# Appendix. Voigt and Reuss moduli of a random cubic polycrystal

**Conventions.** Strains are small and elasticity is linear: $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$ and $\varepsilon_{ij}=S_{ijkl}\sigma_{kl}$. Components refer to an orthonormal frame unless a metric is written, and repeated tensor indices are summed over the three directions. The stiffness $\mathbb C$ is positive definite. Both $\mathbb C$ and the compliance $\mathbb S$ have the symmetries

$$T_{ijkl}=T_{jikl}=T_{ijlk}=T_{klij},$$

so they act as symmetric linear maps on the six-dimensional space of symmetric rank-two tensors. A colon denotes contraction over two indices, as in $\sigma:\varepsilon=\sigma_{ij}\varepsilon_{ij}$ and $(\mathbb T:\mathbb U)_{ijkl}=T_{ijmn}U_{mnkl}$. The trace of such a map is $\operatorname{Tr}\mathbb T=T_{ijij}$. The identity map is

$$I_{ijkl}=\tfrac12(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}),$$

and $\mathbb C:\mathbb S=\mathbb I$.

The polycrystal consists of perfectly bonded grains of one cubic crystal, without pores. It is called *random* when the volume fraction of grains with orientation in the element $dR$ of the rotation group equals the normalised invariant measure. In Euler angles this measure is

$$dR=\frac{\sin\theta\,d\phi\,d\theta\,d\psi}{8\pi^2}.$$

Angle brackets denote volume averages. For $\mathbb C$ and $\mathbb S$ these are therefore averages over $dR$.

## Problem 1. The isotropic rank-four tensors

Show that every isotropic tensor with the symmetries above is a combination of two complementary projectors. Write the stiffness and compliance of an isotropic solid with bulk modulus $\kappa$ and shear modulus $\mu$ in terms of them.

**Solution.** By the representation theorem for isotropic tensors, a rank-four tensor invariant under all rotations is a linear combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$. Symmetry in $i$ and $j$ makes the last two coefficients equal, which leaves a two-dimensional space. As its basis take

$$J_{ijkl}=\tfrac13\delta_{ij}\delta_{kl},\qquad \mathbb D=\mathbb I-\mathbb J .$$

The tensor $\mathbb J$ extracts the spherical part $\tfrac13\varepsilon_{kk}\delta_{ij}$ of a strain, and $\mathbb D$ extracts its deviator. From $\delta_{ii}=3$ it follows that

$$\mathbb J:\mathbb J=\mathbb J,\qquad \mathbb D:\mathbb D=\mathbb D,\qquad \mathbb J:\mathbb D=\mathbb D:\mathbb J=0 .$$

Since $\operatorname{Tr}\mathbb I=\tfrac12(\delta_{ii}\delta_{jj}+\delta_{ii})=6$ and $\operatorname{Tr}\mathbb J=1$, the remaining trace is $\operatorname{Tr}\mathbb D=5$.

The moduli are defined by $\sigma_{ij}=\kappa\,\varepsilon_{kk}\delta_{ij}+2\mu\,(\mathbb D:\varepsilon)_{ij}$. A combination of complementary projectors is inverted by inverting each coefficient, so

$$\mathbb C_{\rm iso}=3\kappa\,\mathbb J+2\mu\,\mathbb D,\qquad \mathbb S_{\rm iso}=\frac{\mathbb J}{3\kappa}+\frac{\mathbb D}{2\mu}. \tag{1}$$

## Problem 2. The orientation average is a projection

For a tensor $\mathbb T$ with the same symmetries, evaluate

$$\langle T\rangle_{ijkl}=\int R_{ip}R_{jq}R_{kr}R_{ls}\,T_{pqrs}\,dR$$

without integrating over the Euler angles.

**Solution.** Rotating $\langle\mathbb T\rangle$ by a fixed rotation $R_0$ replaces $R$ by $R_0R$ in the integrand. The measure is invariant under this replacement, so $\langle\mathbb T\rangle$ is isotropic. By Problem 1, $\langle\mathbb T\rangle=a\,\mathbb J+b\,\mathbb D$ with two scalars $a$ and $b$.

The orthogonality relation $R_{ip}R_{iq}=\delta_{pq}$ shows that the contractions $T_{iijj}$ and $T_{ijij}$ are the same for every orientation. Averaging therefore preserves

$$\operatorname{Tr}(\mathbb J:\mathbb T)=\tfrac13T_{iijj},\qquad \operatorname{Tr}(\mathbb D:\mathbb T)=T_{ijij}-\tfrac13T_{iijj}.$$

For $a\,\mathbb J+b\,\mathbb D$ these two traces are $a$ and $5b$. Hence

$$\langle\mathbb T\rangle=\operatorname{Tr}(\mathbb J:\mathbb T)\,\mathbb J+\tfrac15\operatorname{Tr}(\mathbb D:\mathbb T)\,\mathbb D. \tag{2}$$

In the scalar product $\operatorname{Tr}(\mathbb T:\mathbb U)$, the remainder $\mathbb T-\langle\mathbb T\rangle$ is orthogonal to both $\mathbb J$ and $\mathbb D$. The average is thus the orthogonal projection of $\mathbb T$ on the isotropic tensors.

Equation (2) is a tensor equation and carries over to curvilinear coordinates with metric $g_{ij}$. There $\delta_{ij}$ is replaced by $g^{ij}$ in the contravariant components of $\mathbb I$ and $\mathbb J$, and the two contractions read $g_{ij}g_{kl}T^{ijkl}$ and $g_{ik}g_{jl}T^{ijkl}$.

## Problem 3. Spectral form of a cubic stiffness

In the frame of the cube axes $\mathbf e^{(1)},\mathbf e^{(2)},\mathbf e^{(3)}$, define $C_{11}=C_{1111}$, $C_{12}=C_{1122}$ and $C_{44}=C_{1212}$. Decompose $\mathbb C$ into projectors, find $\mathbb S$, and state the conditions for positive definiteness.

**Solution.** Invariance under half-turns about the cube axes removes every component in which some index value occurs an odd number of times. Quarter-turns interchange the axes, so each surviving component equals $C_{11}$, $C_{12}$ or $C_{44}$. Introduce

$$N_{ijkl}=\sum_{\alpha=1}^{3}e^{(\alpha)}_ie^{(\alpha)}_je^{(\alpha)}_ke^{(\alpha)}_l,\qquad H=C_{11}-C_{12}-2C_{44}.$$

The three kinds of component are then reproduced by

$$\mathbb C=3C_{12}\,\mathbb J+2C_{44}\,\mathbb I+H\,\mathbb N. \tag{3}$$

In the cube frame, $\mathbb N$ keeps the diagonal entries of a strain and deletes the others. Consequently $\mathbb N:\mathbb N=\mathbb N$, $\mathbb N:\mathbb J=\mathbb J:\mathbb N=\mathbb J$ and $\operatorname{Tr}\mathbb N=3$. Define

$$\mathbb P=\mathbb N-\mathbb J,\qquad \mathbb Q=\mathbb I-\mathbb N .$$

The tensors $\mathbb J$, $\mathbb P$ and $\mathbb Q$ are projectors that annihilate one another and sum to $\mathbb I$. The projector $\mathbb P$ selects the traceless diagonal strains and $\mathbb Q$ the off-diagonal ones, with

$$\operatorname{Tr}\mathbb P=2,\qquad \operatorname{Tr}\mathbb Q=3,\qquad \mathbb P+\mathbb Q=\mathbb D .$$

Substituting $\mathbb I=\mathbb J+\mathbb P+\mathbb Q$ and $\mathbb N=\mathbb J+\mathbb P$ in (3), and inverting each coefficient, gives

$$\mathbb C={3}K\,\mathbb J+2\mu_1\mathbb P+2\mu_2\mathbb Q,\qquad \mathbb S=\frac{\mathbb J}{3K}+\frac{\mathbb P}{2\mu_1}+\frac{\mathbb Q}{2\mu_2}, \tag{4}$$

where

$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu_1=\frac{C_{11}-C_{12}}{2},\qquad \mu_2=C_{44}. \tag{5}$$

The eigenvalues of $\mathbb C$ are ${3}K$, $2\mu_1$ and $2\mu_2$, on subspaces of dimension one, two and three. Positive definiteness is equivalent to $K>0$, $\mu_1>0$ and $\mu_2>0$.

## Problem 4. The Voigt and Reuss moduli

The Voigt construction assigns the same strain to every grain, so that $\langle\sigma\rangle=\langle\mathbb C\rangle:\varepsilon$. The Reuss construction assigns the same stress to every grain, so that $\langle\varepsilon\rangle=\langle\mathbb S\rangle:\sigma$. Find the bulk and shear moduli of each, and check the Voigt result by an integral in spherical coordinates.

**Solution.** Equation (4) and the traces of the projectors give

$$\operatorname{Tr}(\mathbb J:\mathbb C)={3}K,\qquad \operatorname{Tr}(\mathbb D:\mathbb C)=4\mu_1+6\mu_2,$$

$$\operatorname{Tr}(\mathbb J:\mathbb S)=\frac1{3K},\qquad \operatorname{Tr}(\mathbb D:\mathbb S)=\frac1{\mu_1}+\frac{3}{2\mu_2}.$$

Insert these in (2) and compare with (1). The coefficients of $\mathbb J$ give the same bulk modulus in both constructions:

$$K_V=K_R=K=\frac{C_{11}+2C_{12}}{3}. \tag{6}$$

The coefficients of $\mathbb D$ give the arithmetic and harmonic means of the two shear moduli, each with weights $2/5$ and $3/5$:

$$G_V=\frac{2\mu_1+3\mu_2}{5},\qquad \frac1{G_R}=\frac15\left(\frac2{\mu_1}+\frac3{\mu_2}\right). \tag{7}$$

With (5) these become

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5C_{44}(C_{11}-C_{12})}{4C_{44}+3(C_{11}-C_{12})}. \tag{8}$$

For the check, let $\mathbf n$ be the first axis of the specimen. In the cube frame of a grain it has components $(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$, uniformly distributed over the unit sphere. Equation (3) gives

$$C_{ijkl}n_in_jn_kn_l=C_{12}+2C_{44}+H\,(n_1^4+n_2^4+n_3^4).$$

The three fourth powers have equal averages, and

$$\langle n_3^4\rangle=\frac12\int_0^\pi\cos^4\theta\,\sin\theta\,d\theta=\frac15 .$$

In the specimen frame, therefore,

$$\langle C\rangle_{1111}=C_{12}+2C_{44}+\tfrac35H=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

By (6) and (8) this equals $K+\tfrac43G_V$, which is the component $(C_{\rm iso})_{1111}$ of the stiffness in (1).

## Problem 5. Ordering of the two shear moduli

Express $G_V/G_R$ through the Zener ratio

$$A=\frac{\mu_2}{\mu_1}=\frac{2C_{44}}{C_{11}-C_{12}},$$

and determine when the two moduli coincide.

**Solution.** Multiplying the two expressions in (7) gives

$$\frac{G_V}{G_R}=\frac{(2+{3}A)(2+3/A)}{25}=\frac{13+6(A+1/A)}{25}=1+\frac{6\,(A-1)^2}{25A}. \tag{9}$$

Since $G_R=5\mu_1\mu_2/(3\mu_1+2\mu_2)$, the difference is

$$G_V-G_R=\frac{6\,(\mu_2-\mu_1)^2}{5\,(3\mu_1+2\mu_2)}.$$

Positive definiteness makes $A>0$. Hence $G_V\ge G_R$, with equality if and only if $A=1$. In that case $H=2\mu_1(1-A)$ vanishes, and (3) shows that each grain is itself isotropic. The ratio $G_V/G_R$ is unchanged when $A$ is replaced by $1/A$.

## Problem 6. The two moduli bound the modulus of the aggregate

A random polycrystal is in equilibrium without body forces. The displacement $u_i=\bar\varepsilon_{ij}x_j$, with $\bar\varepsilon$ constant and symmetric, is imposed on its surface. Define the effective stiffness by $\langle\sigma\rangle=\mathbb C^*:\bar\varepsilon$, and assume that the arrangement of the grains makes it isotropic, with moduli $K^*$ and $G^*$. Show that $K^*=K$ and $G_R\le G^*\le G_V$.

**Solution.** The field $u_i-\bar\varepsilon_{ij}x_j$ is continuous and vanishes on the surface, so the divergence theorem gives $\langle\varepsilon\rangle=\bar\varepsilon$. The stress is symmetric and divergence-free, and tractions are continuous across grain boundaries. Integration by parts then gives $\langle\sigma:(\varepsilon-\bar\varepsilon)\rangle=0$. Twice the mean energy density is therefore

$$W=\langle\sigma:\varepsilon\rangle=\langle\sigma\rangle:\bar\varepsilon=\bar\varepsilon:\mathbb C^*:\bar\varepsilon .$$

Because $\mathbb C$ is positive definite at every point,

$$0\le\langle(\varepsilon-\bar\varepsilon):\mathbb C:(\varepsilon-\bar\varepsilon)\rangle=W-2W+\bar\varepsilon:\langle\mathbb C\rangle:\bar\varepsilon .$$

The compliance is positive definite too, so for any constant symmetric tensor $\tau$,

$$0\le\langle(\sigma-\tau):\mathbb S:(\sigma-\tau)\rangle=W-2\,\tau:\bar\varepsilon+\tau:\langle\mathbb S\rangle:\tau .$$

Choose $\tau=\langle\mathbb S\rangle^{-1}:\bar\varepsilon$, which minimises the right side. The two inequalities combine to

$$\bar\varepsilon:\langle\mathbb S\rangle^{-1}:\bar\varepsilon\ \le\ \bar\varepsilon:\mathbb C^*:\bar\varepsilon\ \le\ \bar\varepsilon:\langle\mathbb C\rangle:\bar\varepsilon .$$

All three tensors have the form (1). A spherical $\bar\varepsilon$ selects their bulk moduli, and by (6) the upper and lower bounds coincide. A traceless $\bar\varepsilon$ selects their shear moduli. Thus

$$K^*=K,\qquad G_R\le G^*\le G_V. \tag{10}$$

The midpoint $G_H=\tfrac12(G_V+G_R)$, called the Hill average, consequently differs from $G^*$ by at most $\tfrac12(G_V-G_R)$.

## Problem 7. Young's modulus, Poisson's ratio and the biaxial modulus

For an isotropic solid with moduli $K$ and $G$, find Young's modulus $Y$, Poisson's ratio $\nu$ and the biaxial modulus $M$. The last is defined by $\sigma_\parallel=M\varepsilon_\parallel$ when $\sigma_{11}=\sigma_{22}=\sigma_\parallel$, all other stresses vanish, and $\varepsilon_\parallel=\varepsilon_{11}=\varepsilon_{22}$. Transfer the bounds (10) to these three quantities.

**Solution.** The compliance in (1) has the components

$$S_{1111}=\frac1{9K}+\frac1{3G},\qquad S_{1122}=\frac1{9K}-\frac1{6G}.$$

Uniaxial stress gives $1/Y=S_{1111}$ and $\nu=-S_{1122}/S_{1111}$. Equal biaxial stress gives $1/M=S_{1111}+S_{1122}=\frac{2}{9K}+\frac{1}{6G}$. Hence

$$Y=\frac{9KG}{3K+G},\qquad \nu=\frac12-\frac{Y}{6K},\qquad M=\frac{18KG}{3K+4G}. \tag{11}$$

At fixed $K$, both $1/Y$ and $1/M$ decrease as $G$ increases. So $Y$ and $M$ increase with $G$, while $\nu$ decreases. Since $K^*=K$, inserting $G_R$ and $G_V$ in (11) brackets all three quantities. The Reuss value is the lower bound for $Y$ and $M$ and the upper bound for $\nu$.

## Problem 8. Polycrystalline copper

The compiled room-temperature constants of face-centred cubic copper, as listed by Blaschke, are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa.

(a) Bound the elastic moduli of a copper polycrystal that meets the premises of Problem 6.

(b) Model a copper wiring film as a homogeneous, linearly elastic layer with the effective stiffness of that polycrystal. Its substrate imposes an equal biaxial tensile strain of 0.02 %, and its upper surface is free of traction. Bound the in-plane stress.

**Solution.** (a) Equation (5) gives $K$ = 136.9 GPa, $\mu_1$ = 23.55 GPa and $\mu_2$ = 75.7 GPa. All three are positive, so the stiffness is positive definite. The Zener ratio is $A$ = 3.21, for which (9) gives $G_V/G_R$ = 1.37. Equations (8) and (11) yield the following values.

| Quantity | Reuss | Voigt |
|---|---|---|
| Bulk modulus (GPa) | 136.9 | 136.9 |
| Shear modulus (GPa) | 40.1 | 54.8 |
| Young's modulus (GPa) | 110 | 145 |
| Poisson's ratio | 0.366 | 0.323 |
| Biaxial modulus (GPa) | 173 | 214 |

The bulk modulus of the aggregate is fixed by the single-crystal constants, and each of the other quantities lies between its two entries. The Hill average is $G_H$ = 47.5 GPa. By (10), $G^*$ differs from it by at most 7.35 GPa, which is 15.5 % of $G_H$.

How does the interval allowed for $G^*$ depend on the anisotropy of the grains? The figure shows $G_V$, $G_H$ and $G_R$ against the Zener ratio $A$, with $\mu_1$ held at the copper value of 23.55 GPa and $\mu_2=A\mu_1$ varied. The bounds touch at $A=1$ and separate on either side, because $G_V$ is linear in $A$ while $G_R$ bends below it; at the ratio of copper, $A$ = 3.21, they are 14.7 GPa apart.

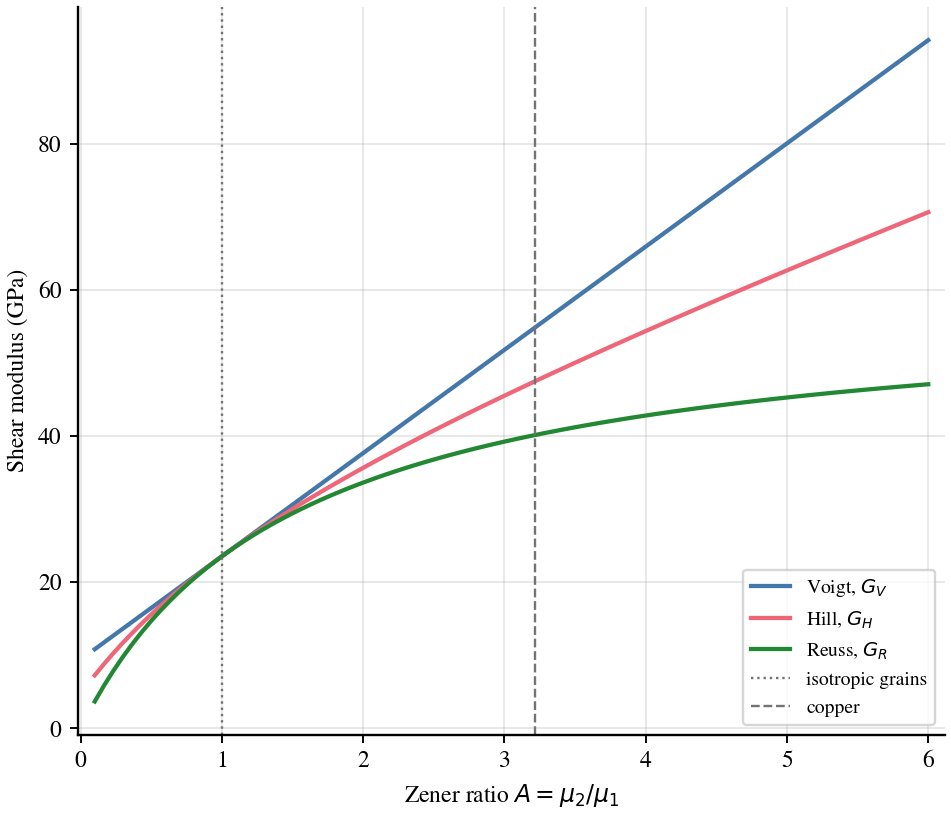

(b) The stress in the layer is uniform, and the free surface makes $\sigma_{i3}=0$. Isotropy and the equal biaxial strain then give the stress state of Problem 7, with $\sigma_\parallel=M\varepsilon_\parallel$. The tensile stress in the model film therefore lies between the Reuss value of 34.6 MPa and the Voigt value of 42.9 MPa.